\paragraph{On the energy axis.}
A photon of energy $h\nu$ ejects a core electron from a metal of work function $\phi$. The kinetic energy $K$ is measured from the vacuum level of the metal, and the binding energy $E_B=h\nu-\phi-K$ from the Fermi level. The threshold $E_0$ is the binding energy of the final state in which the conduction electrons are in their ground state in the presence of the core hole. Its kinetic energy is $K_0=h\nu-\phi-E_0$. Any other final state holds an excitation energy $\omega>0$, which the photoelectron lacks. We use the variable
\begin{equation}
x=E_B-E_0=K_0-K ,
\end{equation}
so positive $x$ means higher binding energy and lower kinetic energy.

\paragraph{On the word ``unbroadened''.}
The premises are zero temperature, sudden creation of the hole, and no instrumental broadening, phonon broadening or background. The lifetime width stays in: each final state gives a Lorentzian with the same half-width at half maximum $g$. If final state $k$ has excitation energy $\omega_k$ and squared overlap $P_k$ with the initial state of the conduction electrons, the line is
\begin{equation}\label{eq:sum}
I(x)=\sum_k \frac{P_k\,g/\pi}{(x-\omega_k)^2+g^2}
=\frac1\pi\,\mathrm{Im}\sum_k\frac{P_k}{\omega_k-z},
\qquad z=x+ig .
\end{equation}
A common factor in the weights does not move a maximum, and we drop such factors where convenient.

\paragraph{On the direction of the displacement.}
The slope of \eqref{eq:sum} is
\begin{equation}\label{eq:slope}
I'(x)=\frac{2g}{\pi}\sum_k\frac{P_k\,(\omega_k-x)}{[(x-\omega_k)^2+g^2]^2}.
\end{equation}
For $x\le0$ no term is negative, and each populated excited state contributes a positive term. The line is therefore still rising at threshold as soon as one excited state has weight. A threshold state alone gives a Lorentzian centred at $x=0$, so the smallest model with a displaced maximum has two final states.

\paragraph{On the general statement.}
The Doniach--\v{S}unji\'c line belongs to a continuum of excitations with weight density $\omega^{a-1}/\Gamma(a)$ for $\omega>0$, where the asymmetry index obeys $0<a<1$. The sum in \eqref{eq:sum} becomes Euler's integral
\begin{equation}
\frac1{\Gamma(a)}\int_0^\infty\frac{\omega^{a-1}\,d\omega}{\omega-z}=\Gamma(1-a)\,(-z)^{a-1},
\end{equation}
with the principal branch of the power. Put $x=g\tan\theta$ with $|\theta|<\pi/2$, and $r=\sqrt{x^2+g^2}$. Then $-z=r\,e^{-i(\pi/2+\theta)}$, and the line is
\begin{equation}\label{eq:ds}
I_{\rm DS}(x)=\frac{\Gamma(1-a)}{\pi}\,\mathrm{Im}\,(-z)^{a-1}
=\frac{\Gamma(1-a)}{\pi}\,
\frac{\cos[\pi a/2-(1-a)\theta]}{(x^2+g^2)^{(1-a)/2}} .
\end{equation}
On a kinetic energy axis, with $K-K_0=-x$ as the variable, the sign in front of the arctangent term is reversed.

To find the maximum, differentiate the complex power before taking its imaginary part. The derivative of $(-z)^{a-1}$ is $(1-a)(-z)^{a-2}$, so
\begin{equation}\label{eq:dsslope}
I_{\rm DS}'(x)=\frac{\Gamma(2-a)}{\pi}\,r^{a-2}
\sin\!\left[(2-a)\left(\frac\pi2+\theta\right)\right].
\end{equation}
As $x$ runs over the real axis, the argument of the sine rises from $0$ to $(2-a)\pi$. It passes through $\pi$ once and does not reach $2\pi$. The line has a single maximum, at
\begin{equation}\label{eq:peak}
x_*=g\tan\theta_*,\qquad
\theta_*=\frac{\pi}{2-a}-\frac\pi2=\frac{\pi a}{2(2-a)} .
\end{equation}
The maximum lies below $K_0$, and above $E_0$, by $x_*$. To first order in $a$ the displacement is $\pi ag/4$. It vanishes if either the asymmetry or the lifetime width goes to zero.

\paragraph{On the smallest model.}
Take one spinless conduction electron and two orbitals joined by a hopping energy $t>0$. The core hole lowers the first orbital by $U>0$. The Hamiltonians before and after the emission are
\begin{equation}
H_i=\begin{pmatrix}0&-t\\-t&0\end{pmatrix},\qquad
H_f=\begin{pmatrix}-U&-t\\-t&0\end{pmatrix}.
\end{equation}
The eigenvalues of $H_f$ are $-U/2\pm\Delta/2$ with $\Delta=\sqrt{4t^2+U^2}$. The spectrum consists of a threshold line at $\omega=0$ with weight $1-p$ and a satellite at $\omega=\Delta$ with weight $p$.

The initial state is $(1,1)/\sqrt2$, and its mean energy under $H_f$ is $-U/2-t$. This exceeds the lower eigenvalue by $\Delta/2-t$, which must equal the mean excitation energy $p\Delta$. The ratio of the two weights is therefore
\begin{equation}
w=\frac{p}{1-p}=\frac{\Delta-2t}{\Delta+2t}.
\end{equation}
Conversely, any $\Delta>0$ and $0<w<1$ are produced by
\begin{equation}\label{eq:tU}
t=\frac{\Delta}{2}\,\frac{1-w}{1+w},\qquad U=\frac{2\Delta\sqrt w}{1+w}.
\end{equation}

\paragraph{On the maximum of two lines.}
By \eqref{eq:slope}, stationary points lie in $0<x<\Delta$ and satisfy
\begin{equation}\label{eq:two}
w=W(x)\equiv\frac{x\,[g^2+(\Delta-x)^2]^2}{(\Delta-x)\,(g^2+x^2)^2}.
\end{equation}
The function $W$ goes from zero to infinity across this interval. With $v=\Delta-x$, and for $\Delta\le\sqrt3\,g$, its logarithmic derivative obeys
\begin{equation}
\frac{W'}{W}=\frac1x+\frac1v-\frac{4x}{g^2+x^2}-\frac{4v}{g^2+v^2}
\ \ge\ \frac{4\,(4g^2-3\Delta^2)}{\Delta\,(4g^2+\Delta^2)} .
\end{equation}
The bound is the value at $x=v=\Delta/2$. It holds because $1/u$ is convex and $u/(g^2+u^2)$ is concave for $0<u\le\sqrt3\,g$. For $\Delta<2g/\sqrt3$ the function $W$ thus rises monotonically, and the two lines merge into one peak with a single maximum.

Equation \eqref{eq:two} has a closed solution on a one-parameter family. Choose an angle $\theta$, set $\Delta=g/\cos\theta$, and try $x=g\tan\theta=\Delta\sin\theta$. Then $g^2+x^2=\Delta^2$, $v=\Delta(1-\sin\theta)$ and $g^2+v^2=2\Delta^2(1-\sin\theta)$, which give $W=4\sin\theta\,(1-\sin\theta)$. In particular, for $0<a<1/2$, the two-orbital model with
\begin{equation}\label{eq:tuned}
\Delta=\frac{g}{\cos\theta_*},\qquad w=4\sin\theta_*\,(1-\sin\theta_*)
\end{equation}
has its maximum at the position \eqref{eq:peak}. In this range of $a$ we have $\theta_*<\pi/6$, so both $w<1$ and $\Delta<2g/\sqrt3$ hold: the model exists and its maximum is unique. For small $a$, \eqref{eq:tuned} reduces to $\Delta\simeq g$ and $w\simeq\pi a$. One satellite, a half-width away from threshold and with relative weight $\pi a$, then displaces the peak as far as the whole continuum does.

\paragraph{On what two levels cannot do.}
The parameters \eqref{eq:tuned} are matched to one value of $g$. If $\Delta$ and $w$ are held fixed and $g$ is reduced, \eqref{eq:two} gives, for the maximum next to threshold,
\begin{equation}
x\simeq\frac{w\,g^4}{\Delta^3}\qquad(g\ll\Delta),
\end{equation}
which is not linear in $g$. Nor can any finite set of fixed levels obey \eqref{eq:peak} for every $g$. By \eqref{eq:slope} its line falls beyond the largest $\omega_k$, so its displacement is bounded, whereas $g\tan\theta_*$ is not. The power law has no energy scale of its own. That leaves $g$ as the one energy in \eqref{eq:ds} and makes $x_*$ proportional to it.

\paragraph{On the passage from two levels to the power law.}
Extend the two levels to a ladder of one-electron levels with uniform spacing $\delta$, filled up to the Fermi level. There are $n$ electron--hole pairs of energy $n\delta$. A hole potential with the same matrix element $V$ between all levels excites each of them, to lowest order, with probability $(V/n\delta)^2$. The pairs of energy $n\delta$ together carry $a/n$, with $a=(V/\delta)^2$.

We define the ladder model by keeping this dependence on $n$ and replacing the pairs of each energy by one oscillator with annihilation operator $d_n$:
\begin{equation}
H_f=\sum_{n\ge1}n\delta\left[d_n^\dagger d_n+\lambda_n(d_n+d_n^\dagger)\right],
\qquad \lambda_n^2=\frac{a\,q^n}{n}.
\end{equation}
Here $0<q<1$ is a cutoff factor, and the initial state is the vacuum of the $d_n$. A suddenly displaced oscillator has a Poisson distribution of quanta with mean $\lambda_n^2$. The weights $P_N$ of the total excitation energies $N\delta$ therefore have the generating function
\begin{equation}
\sum_{N\ge0}P_N\,\xi^N=\exp\sum_{n\ge1}\lambda_n^2(\xi^n-1)
=\left(\frac{1-q}{1-q\xi}\right)^{a}.
\end{equation}
The binomial series gives
\begin{equation}
P_N=(1-q)^a\,q^N c_N,\qquad c_N=\frac{\Gamma(N+a)}{\Gamma(a)\,N!}.
\end{equation}
We drop the common factor $(1-q)^a$ and let $q\to1$. Since $\sum_N c_N\xi^N=(1-\xi)^{-a}$, multiplication by $\xi^{\eta-1}$ and integration from $0$ to $1$ show that $\sum_N c_N/(N+\eta)$ is the beta function $B(\eta,1-a)$ for $\mathrm{Re}\,\eta>0$. The terms fall as $N^{a-2}$, so the identity continues analytically to all $\eta$ away from the poles. Equation \eqref{eq:sum} becomes
\begin{equation}\label{eq:ladder}
I_\delta(x)=\frac{\Gamma(1-a)}{\pi\delta}\,
\mathrm{Im}\,\frac{\Gamma(\eta)}{\Gamma(\eta+1-a)},
\qquad \eta=-\frac{z}{\delta}.
\end{equation}

For $\delta\ll g$ and $x$ of the order of $g$ or smaller, $|\eta|$ is large and $\eta$ stays away from the negative real axis. Stirling's series then turns the ratio of gamma functions into $(\eta-a/2)^{a-1}[1+O(\eta^{-2})]$. To this order $\delta^aI_\delta(x)=I_{\rm DS}(x+a\delta/2)$, and the maximum of the ladder lies at
\begin{equation}\label{eq:ladderpeak}
x_\delta=g\tan\theta_*-\frac{a\delta}{2}+O(\delta^2/g).
\end{equation}
As $\delta\to0$ at fixed $a$, the ladder reproduces both the line \eqref{eq:ds} and the displacement \eqref{eq:peak}, with no parameter matched to $g$.

\paragraph{On the numbers for a tungsten plug.}
Model the W $4f_{7/2}$ line of a plug with an assumed asymmetry index of 0.05, an assumed half-width of 30 meV and an assumed threshold of 31.4 eV. The results below belong to this model. Equation \eqref{eq:peak} gives an angle $\theta_*$ of 0.0403 rad and a displacement of 1.21 meV.

For a photon energy of 100 eV and the compiled work function of polycrystalline tungsten, 4.55 eV (Tran 2019), the threshold kinetic energy is 64.0500 eV. The maximum lies at a kinetic energy of 64.0488 eV, that is, at a binding energy of 31.4012 eV.

The matched two-orbital model \eqref{eq:tuned} has a splitting $\Delta$ of 30.02 meV and a weight ratio $w$ of 0.155. By \eqref{eq:tU}, its hopping energy is 11.0 meV and its hole potential is 20.4 meV. The table holds these values fixed while the half-width is halved and doubled. It also lists the maximum next to threshold of \eqref{eq:ladder} for two assumed spacings, $\delta_1$ of 10 meV and $\delta_2$ of 1 meV. All entries are in meV, and the last four columns are displacements.

\begin{center}
\begin{tabular}{ccccc}
\hline
$g$ & two orbitals & ladder, $\delta_1$ & ladder, $\delta_2$ & $g\tan\theta_*$\\
\hline
15 & 0.188 & 0.351 & 0.579 & 0.604\\
30 & 1.209 & 0.957 & 1.184 & 1.209\\
60 & 2.904 & 2.167 & 2.393 & 2.418\\
\hline
\end{tabular}
\end{center}

The two-orbital model agrees with the general statement in the middle row, where it was matched. It falls short at the halved width and overshoots at the doubled width. The finer ladder follows the general value in all three rows, with the nearly constant deficit predicted by \eqref{eq:ladderpeak}. In the middle row that deficit is 0.0250 meV, against 0.0250 meV for $a\delta_2/2$.

An S-shaped bend sets the two-orbital model apart when the displacement is plotted against $g$, with $\Delta$ and $w$ fixed at their matched values and $a$ at 0.05. Its curve starts as $g^4$, crosses the straight line $g\tan\theta_*$ at the matched half-width of 30 meV, and then flattens and falls below that line again. The ladders with spacings of 10 meV and 1 meV instead run parallel to the line once $g\gg\delta$, lower by about $a\delta/2$.

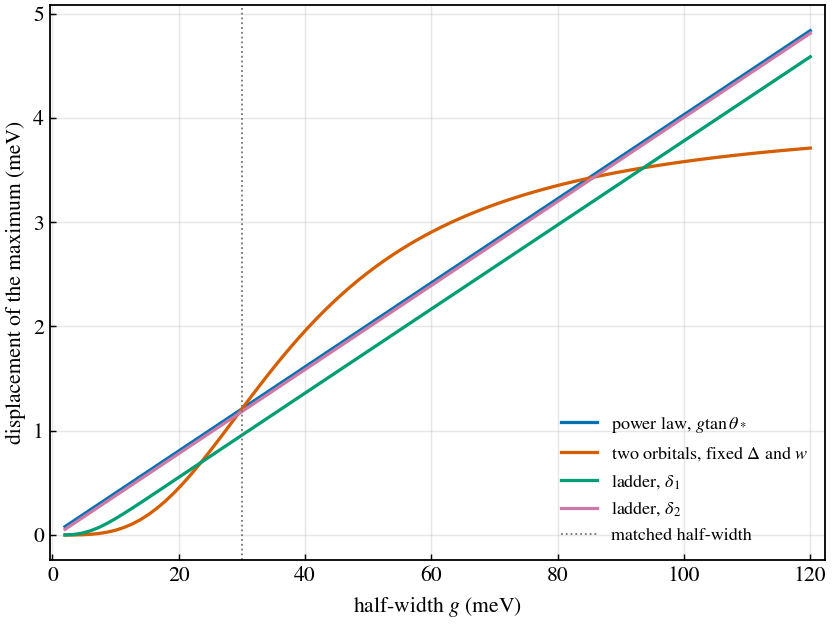

\paragraph{On reading a fit.}
When \eqref{eq:ds} is fitted to a line, the threshold is the origin of $x$. The maximum of the fitted curve is a different binding energy, $E_{\max}$, and the two are related by
\begin{equation}
E_0=E_{\max}-g\tan\frac{\pi a}{2(2-a)} .
\end{equation}
Two lines with the same threshold can therefore peak at different energies. Let a second model plug have the same $E_0$ and $g$ but an assumed index of 0.1. Its maximum lies 2.49 meV above threshold, so the two maxima differ by 1.28 meV while the two threshold binding energies are equal.